\appendix
\section{Master formula for a graded interface and its closed-form tests}

\subsection{Wave equation and conventions}

A monochromatic X-ray wave of wavenumber $K$ falls from vacuum, at the glancing angle $\theta$, on a sample whose electron density $\rho(z)$ is a function of the depth $z$. The $z$ axis points into the sample, the time factor is $e^{-i\omega t}$, and the electric field is perpendicular to the plane of incidence. The electrons are taken to scatter as free charges, without absorption, so that the refractive index obeys $n^2=1-4\pi r_e\rho/K^2$, where $r_e=2.82$~fm is the classical electron radius.

We write $\rho(z)=\rho_\infty g(z)$. The profile $g$ is real, bounded and piecewise smooth, and it tends to $0$ for $z\to-\infty$ and to $1$ for $z\to+\infty$. The limits are approached, and $g'$ decays, at least exponentially. The field amplitude then satisfies
\begin{equation}
\psi''+\left[k_1^2-\kappa^2 g(z)\right]\psi=0,\qquad k_1=K\sin\theta,\qquad \kappa^2=4\pi r_e\rho_\infty .
\label{eq:wave}
\end{equation}
The wavevector transfer, its critical value and the normal wavenumber in the substrate are
\begin{equation}
q=2k_1,\qquad q_c=2\kappa=\sqrt{16\pi r_e\rho_\infty},\qquad k_2=\sqrt{k_1^2-\kappa^2}.
\label{eq:qc}
\end{equation}
Throughout, $q>q_c$, so that $k_2$ is real and positive. The reflection amplitude $r$ and the reflectivity $R=|r|^2$ are defined by
\begin{equation}
\psi\to e^{ik_1z}+r\,e^{-ik_1z}\quad(z\to-\infty),\qquad \psi\to t\,e^{ik_2z}\quad(z\to+\infty).
\label{eq:bc}
\end{equation}
For the unit step $g=\Theta(z)$, continuity of $\psi$ and $\psi'$ at $z=0$ gives the Fresnel amplitude
\begin{equation}
r_F=\frac{k_1-k_2}{k_1+k_2}=\frac{\kappa^2}{(k_1+k_2)^2},\qquad R_F=r_F^2 .
\label{eq:fresnel}
\end{equation}

\subsection{The master formula}

Let $\psi_0$ be the solution for the unit step and $\psi$ that for the profile $g$, both normalised as in Eq.~\eqref{eq:bc}. By Eq.~\eqref{eq:wave}, the Wronskian $W=\psi_0\psi'-\psi\psi_0'$ has the derivative $W'=\kappa^2(g-\Theta)\psi_0\psi$. It vanishes for $z\to+\infty$, where the two solutions become proportional, and it tends to $2ik_1(r_F-r)$ for $z\to-\infty$. Integration over $z$ gives
\begin{equation}
r=r_F+\frac{\kappa^2}{iq}\int_{-\infty}^{\infty}\left[g(z)-\Theta(z)\right]\psi_0(z)\,\psi(z)\,dz ,
\label{eq:identity}
\end{equation}
which holds to all orders in $\kappa^2$.

We now expand in $\kappa^2$ at fixed $q$ and fixed profile. Both solutions differ from $e^{ik_1z}$ by terms of order $\kappa^2(1+|z|)$, which are integrable against the exponentially decaying factor $g-\Theta$. To first order we may therefore put $\psi_0\psi=e^{iqz}$ in the integral and $r_F=\kappa^2/q^2$ in front of it. An integration by parts yields
\begin{equation}
\int_{-\infty}^{\infty}(g-\Theta)\,e^{iqz}\,dz=-\frac{\Phi(q)-1}{iq},\qquad \Phi(q)=\int_{-\infty}^{\infty}g'(z)\,e^{iqz}\,dz ,
\label{eq:phi}
\end{equation}
where a jump of $g$ contributes a delta function to $g'$. The term with the $1$ cancels $r_F$ in Eq.~\eqref{eq:identity} and leaves
\begin{equation}
r=\frac{q_c^2}{4q^2}\,\Phi(q)+O(q_c^4).
\label{eq:first}
\end{equation}
Since $R_F=(q_c/2q)^4$ to leading order, the master formula follows:
\begin{equation}
\lim_{q_c\to0}\frac{R}{R_F}=|\Phi(q)|^2=\left|\frac{1}{\rho_\infty}\int_{-\infty}^{\infty}\frac{d\rho}{dz}\,e^{iqz}\,dz\right|^2 .
\label{eq:master}
\end{equation}
For the error-function profile, $g'$ is a normalised Gaussian of variance $\sigma^2$, whose Fourier transform is $e^{-q^2\sigma^2/2}$. Hence
\begin{equation}
g=\frac12\left[1+\mathrm{erf}\left(\frac{z}{\sqrt2\,\sigma}\right)\right],\qquad |\Phi|^2=e^{-q^2\sigma^2}.
\label{eq:gauss}
\end{equation}

\subsection{The smallest model: two steps}

A single step gives $|\Phi|=1$ wherever it lies. The smallest piecewise constant profile with a $q$-dependent $|\Phi|$ thus has two steps: $g=0$ for $z<0$, $g=f$ for $0<z<d$, and $g=1$ for $z>d$. We take $f>0$ and $q^2>fq_c^2$. Inside the layer the field is a sum of two plane waves with the wavenumber $k_m=(k_1^2-f\kappa^2)^{1/2}$. The Fresnel amplitudes of the upper and lower steps are
\begin{equation}
r_a=\frac{k_1-k_m}{k_1+k_m}=\frac{f\kappa^2}{(k_1+k_m)^2},\qquad r_b=\frac{k_m-k_2}{k_m+k_2}=\frac{(1-f)\kappa^2}{(k_m+k_2)^2}.
\label{eq:steps}
\end{equation}
Matching at $z=d$ makes the field in the layer proportional to $e^{ik_mz}+p\,e^{-ik_mz}$, with $p=r_be^{2ik_md}$. Continuity of $\psi'/\psi$ at $z=0$ requires $k_1(1-r)/(1+r)=k_m(1-p)/(1+p)$, whose solution is
\begin{equation}
r=\frac{r_a+r_b\,e^{2ik_md}}{1+r_ar_b\,e^{2ik_md}} .
\label{eq:slab}
\end{equation}
To first order in $\kappa^2$ the denominator is $1$, the amplitudes are $r_a=f\kappa^2/q^2$ and $r_b=(1-f)\kappa^2/q^2$, and the phase in the numerator is $qd$. This is Eq.~\eqref{eq:first} with
\begin{equation}
\Phi=f+(1-f)\,e^{iqd},\qquad |\Phi|^2=f^2+(1-f)^2+2f(1-f)\cos qd .
\label{eq:slabmaster}
\end{equation}
The same $\Phi$ follows from Eq.~\eqref{eq:phi}, because $g'$ consists of two delta functions with the weights $f$ and $1-f$. The closed-form solution therefore reproduces the general statement term by term.

The model also shows what the limit requires. The expansion of the amplitudes needs $q^2\gg q_c^2$ and $q^2\gg fq_c^2$. The phase is
\begin{equation}
2k_md=d\sqrt{q^2-fq_c^2}=qd-\frac{fq_c^2d}{2q}+O(q_c^4),
\label{eq:lag}
\end{equation}
so replacing it by $qd$ needs in addition a small refraction lag, $fq_c^2d/2q\ll1$. This second condition involves the thickness and does not follow from $q\gg q_c$.

The relative error need not be small at a zero of $\Phi$. For $f=1/2$, Eq.~\eqref{eq:slabmaster} vanishes at $qd=\pi$. Equation~\eqref{eq:steps} then gives $0<r_a<r_b$, because $k_1>k_2$, so the numerator of Eq.~\eqref{eq:slab} has no zero.

\subsection{The Epstein profile}

A smooth interface of width parameter $a>0$ is described by
\begin{equation}
g(z)=\frac{1}{1+e^{-z/a}} .
\label{eq:epstein}
\end{equation}
With $g$ as the integration variable, $e^{iqz}=[g/(1-g)]^{iqa}$, and Eq.~\eqref{eq:phi} becomes Euler's beta integral:
\begin{equation}
\Phi=\int_0^1 g^{iqa}(1-g)^{-iqa}\,dg=\Gamma(1+iqa)\,\Gamma(1-iqa)=\frac{\pi qa}{\sinh\pi qa}.
\label{eq:epsmaster}
\end{equation}
The master formula thus predicts $R/R_F=S(\pi qa)^2$, where $S(x)=x/\sinh x$. Since $\ln S=-x^2/6+O(x^4)$, this agrees with Eq.~\eqref{eq:gauss} through order $q^2$ if $\sigma=\pi a/\sqrt3$. For $qa\gg1$ it falls as $(2\pi qa)^2e^{-2\pi qa}$, more slowly than the Gaussian.

To solve Eq.~\eqref{eq:wave} for this profile, put $u=-e^{-z/a}$, $D=u\,d/du$, $\alpha=k_1a$ and $\beta=k_2a$. Then $g=1/(1-u)$, and the wave equation reads $(D^2+\beta^2)\psi=u\,(D^2+\alpha^2)\psi$. The substitution $\psi=(-u)^{-i\beta}w=e^{ik_2z}w$ turns it into the hypergeometric equation
\begin{equation}
D(D+C-1)\,w=u\,(D+A)(D+B)\,w ,
\label{eq:hyper}
\end{equation}
with $A=i(\alpha-\beta)$, $B=-i(\alpha+\beta)$ and $C=1-2i\beta$. The transmitted wave of Eq.~\eqref{eq:bc} selects the solution regular at $u=0$, which is $w={}_2F_1(A,B;C;u)$. As $A-B=2i\alpha$ is not an integer, the connection formula for $u\to-\infty$ applies and gives, on the vacuum side,
\begin{equation}
e^{ik_2z}w\to\frac{\Gamma(C)\Gamma(B-A)}{\Gamma(B)\Gamma(C-A)}\,e^{ik_1z}+\frac{\Gamma(C)\Gamma(A-B)}{\Gamma(A)\Gamma(C-B)}\,e^{-ik_1z}.
\label{eq:connect}
\end{equation}
The amplitude $r$ is the ratio of the second coefficient to the first. With $C-A=1+B$ and $C-B=1+A$,
\begin{equation}
r=\frac{\Gamma(2i\alpha)}{\Gamma(-2i\alpha)}\,\frac{\Gamma(B)\,\Gamma(1+B)}{\Gamma(A)\,\Gamma(1+A)} .
\label{eq:epsamp}
\end{equation}
The first factor has unit modulus, and $|\Gamma(iy)\Gamma(1+iy)|=\pi/\sinh\pi|y|$ for real $y\neq0$. Therefore
\begin{equation}
R=\frac{\sinh^2\pi a(k_1-k_2)}{\sinh^2\pi a(k_1+k_2)} .
\label{eq:epsR}
\end{equation}

For the comparison with Eq.~\eqref{eq:master}, let $\delta=k_1-k_2$, so that $k_1+k_2=q-\delta$. The relation $\delta=\kappa^2/(k_1+k_2)$ shows that $\delta<q_c^2/2q$ and that $\delta=q_c^2/4q$ to first order. Division of Eq.~\eqref{eq:epsR} by $R_F$ gives
\begin{equation}
\frac{R}{R_F}=\left[\frac{S(\pi a(q-\delta))}{S(\pi a\delta)}\right]^2 ,
\label{eq:epsratio}
\end{equation}
which tends to $S(\pi qa)^2$ for $\delta\to0$, as the master formula demands. In terms of the Langevin function $\ell(x)=-d\ln S/dx=\coth x-1/x$, the logarithmic error is
\begin{equation}
\Lambda=\ln\frac{R}{R_F|\Phi|^2}=2\int_{\pi a(q-\delta)}^{\pi aq}\ell(x)\,dx+2\int_0^{\pi a\delta}\ell(x)\,dx .
\label{eq:error}
\end{equation}
Its leading term in $q_c^2$ is $(\pi aq_c^2/2q)\,\ell(\pi qa)$. For $x>0$ we have $0<\ell<1$, because $\tanh x<x$ and $e^{2x}-1>2x$. Each integral extends over an interval of length $\pi a\delta$, so
\begin{equation}
0<\Lambda<4\pi a\delta<\frac{2\pi aq_c^2}{q}.
\label{eq:bound}
\end{equation}
The master formula thus underestimates the reflectivity of the Epstein profile, and its relative error vanishes for $q\to\infty$ at fixed $a$ and $q_c$. A second bound follows from $\ell(x)=\sum_{j\ge1}2x/(x^2+j^2\pi^2)<x/3$. Inserted in Eq.~\eqref{eq:error}, it gives
\begin{equation}
\Lambda<\frac{2}{3}\pi^2a^2q\delta<\sigma^2q_c^2,\qquad \sigma=\frac{\pi a}{\sqrt3},
\label{eq:uniform}
\end{equation}
for every $q>q_c$.

\subsection{A linearly graded SiGe layer on Si}

We model the layer and the substrate by a common number density $N$ of atoms, independent of composition, with 14 electrons per Si atom and 32 per Ge atom. The Ge fraction falls linearly from $x_s$ at a sharp surface, $z=0$, to zero at the depth $L$. Then $\rho_\infty=14N$, and
\begin{equation}
g(z)=1+\eta\left(1-\frac{z}{L}\right)\quad(0<z<L),\qquad \eta=\frac{9}{7}\,x_s ,
\label{eq:ramp}
\end{equation}
with $g=0$ above the surface and $g=1$ below the layer. The derivative $g'$ consists of a delta function of weight $1+\eta$ at the surface and the constant $-\eta/L$ inside the layer. Hence $\Phi=1+\eta-\eta\,(e^{iqL}-1)/(iqL)$, and
\begin{equation}
|\Phi|^2=(1+\eta)^2-2\eta(1+\eta)\,\frac{\sin qL}{qL}+\eta^2\,\frac{\sin^2(qL/2)}{(qL/2)^2}.
\label{eq:rampmaster}
\end{equation}
This tends to $(1+\eta)^2$ at large $q$, a value fixed by the surface composition. The fringes have the period $2\pi/L$ and decay as $1/qL$, whereas those of Eq.~\eqref{eq:slabmaster} keep a constant amplitude.

Two basis functions again suffice for the closed-form solution. Define $\gamma=(\kappa^2\eta/L)^{1/3}$ and $\xi=-[k_1^2-\kappa^2g(z)]/\gamma^2$. In the layer $d\xi/dz=-\gamma$, and Eq.~\eqref{eq:wave} becomes Airy's equation $d^2\psi/d\xi^2=\xi\psi$. Let $\xi_0$ and $\xi_L$ be the values of $\xi$ just below the surface and at $z=L$. The condition $\psi'=ik_2\psi$ at $z=L$ is met by $\psi\propto P\,\mathrm{Ai}(\xi)-Q\,\mathrm{Bi}(\xi)$ with
\begin{equation}
P=\gamma\,\mathrm{Bi}'(\xi_L)+ik_2\,\mathrm{Bi}(\xi_L),\qquad Q=\gamma\,\mathrm{Ai}'(\xi_L)+ik_2\,\mathrm{Ai}(\xi_L),
\label{eq:PQ}
\end{equation}
where primes on the Airy functions denote derivatives with respect to $\xi$. Matching the logarithmic derivative $Y=\psi'(0)/\psi(0)$ to the vacuum field gives
\begin{equation}
r=\frac{ik_1-Y}{ik_1+Y},\qquad Y=-\gamma\,\frac{P\,\mathrm{Ai}'(\xi_0)-Q\,\mathrm{Bi}'(\xi_0)}{P\,\mathrm{Ai}(\xi_0)-Q\,\mathrm{Bi}(\xi_0)} .
\label{eq:airy}
\end{equation}

\subsection{Numerical comparison}

We assume $N=50$~nm$^{-3}$, which gives $\rho_\infty=700$~nm$^{-3}$ and $q_c=0.315$~nm$^{-1}$. All numbers below belong to this model.

Table~\ref{tab:epstein} treats the bare substrate with an Epstein surface of assumed width $a=0.2$~nm, for which $\sigma=0.363$~nm. In every row $\Lambda$ is positive and lies below both $4\pi a\delta$ and the uniform bound $\sigma^2q_c^2=0.0130$. In the last row the Epstein value of $|\Phi|^2$ exceeds that of the error-function profile with the same variance by a factor of 19.8.

\begin{table}[ht]
\centering
\caption{Epstein profile: $R/R_F$ in closed form, Eq.~\eqref{eq:epsratio}, and from the master formula with Eq.~\eqref{eq:epsmaster}; the Gaussian of equal variance; the error $\Lambda$ and its bound, Eq.~\eqref{eq:bound}.}
\label{tab:epstein}
\begin{tabular}{cccccc}
\hline
$q$ (nm$^{-1}$) & closed form & $|\Phi|^2$ & $e^{-q^2\sigma^2}$ & $\Lambda$ & $4\pi a\delta$\\
\hline
0.5 & 0.97483 & 0.96774 & 0.96764 & 0.0073 & 0.1403\\
1.0 & 0.88393 & 0.87818 & 0.87670 & 0.0065 & 0.0639\\
2.0 & 0.60946 & 0.60583 & 0.59074 & 0.0060 & 0.0313\\
8.0 & 0.00437 & 0.00435 & 0.00022 & 0.0031 & 0.0078\\
\hline
\end{tabular}
\end{table}

Table~\ref{tab:ramp} treats a graded layer with $x_s=0.2$ and $L=10$~nm, so that $\eta=0.257$. It is compared with the two-step model that holds the same number of electrons per unit area, namely $d=L$ and $f=1+\eta/2=1.129$.

\begin{table}[ht]
\centering
\caption{$R/R_F$ for the two-step model and the linearly graded layer, each in closed form and from the master formula.}
\label{tab:ramp}
\begin{tabular}{ccccc}
\hline
 & \multicolumn{2}{c}{two steps} & \multicolumn{2}{c}{graded layer}\\
$q$ (nm$^{-1}$) & Eq.~\eqref{eq:slab} & Eq.~\eqref{eq:slabmaster} & Eq.~\eqref{eq:airy} & Eq.~\eqref{eq:rampmaster}\\
\hline
0.5 & 1.7417 & 1.2079 & 1.9720 & 1.7082\\
1.0 & 1.6200 & 1.5337 & 1.6277 & 1.6180\\
2.0 & 1.1044 & 1.1718 & 1.5655 & 1.5511\\
8.0 & 1.3427 & 1.3222 & 1.5890 & 1.5885\\
\hline
\end{tabular}
\end{table}

For the graded layer, the closed form differs from the master-formula value by 15\% in the first row, where $q/q_c=1.59$, and by 0.035\% in the last, where $q/q_c=25.4$. For the two-step model the difference in the last row is larger, 1.5\%. The refraction lag of Eq.~\eqref{eq:lag} is there 0.070~rad. Replacing $qd$ by $2k_md$ in the cosine of Eq.~\eqref{eq:slabmaster} reduces the difference to 0.025\%, so the lag accounts for most of it.

The passage from the closed forms, Eqs.~\eqref{eq:slab} and \eqref{eq:airy}, to the master formula is followed in the figure, which shows $R/R_F$ against $q$ for the graded layer ($\eta=0.257$, $L=10$~nm) and the two-step model ($f=1.129$, $d=L$) at $q_c=0.315$~nm$^{-1}$. The fringes of the graded layer decay towards $(1+\eta)^2=1.58$, whereas those of the two-step model persist. The refraction lag displaces the closed-form fringes to larger $q$ than the master formula predicts, by an amount that shrinks as $q$ grows.

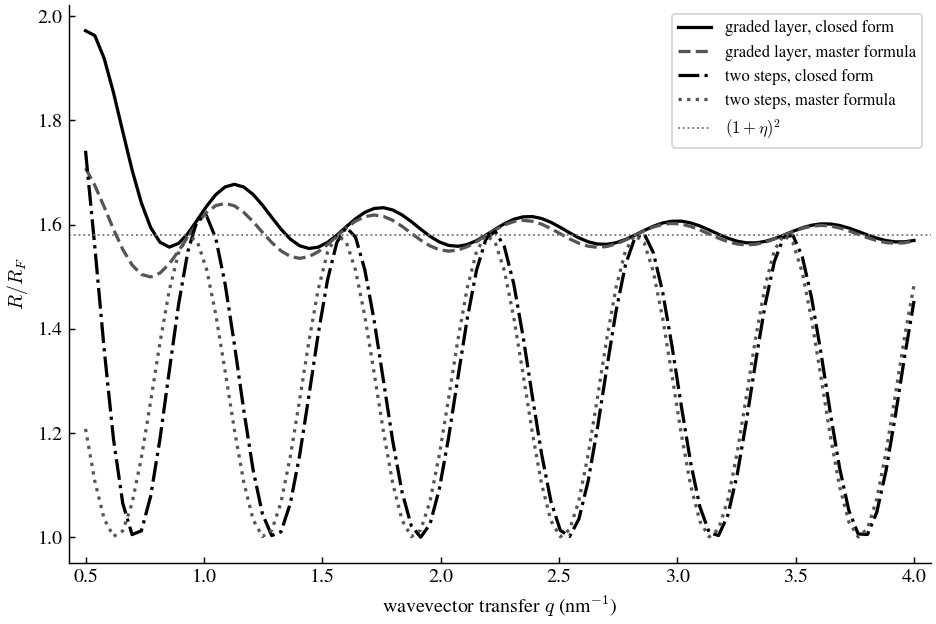

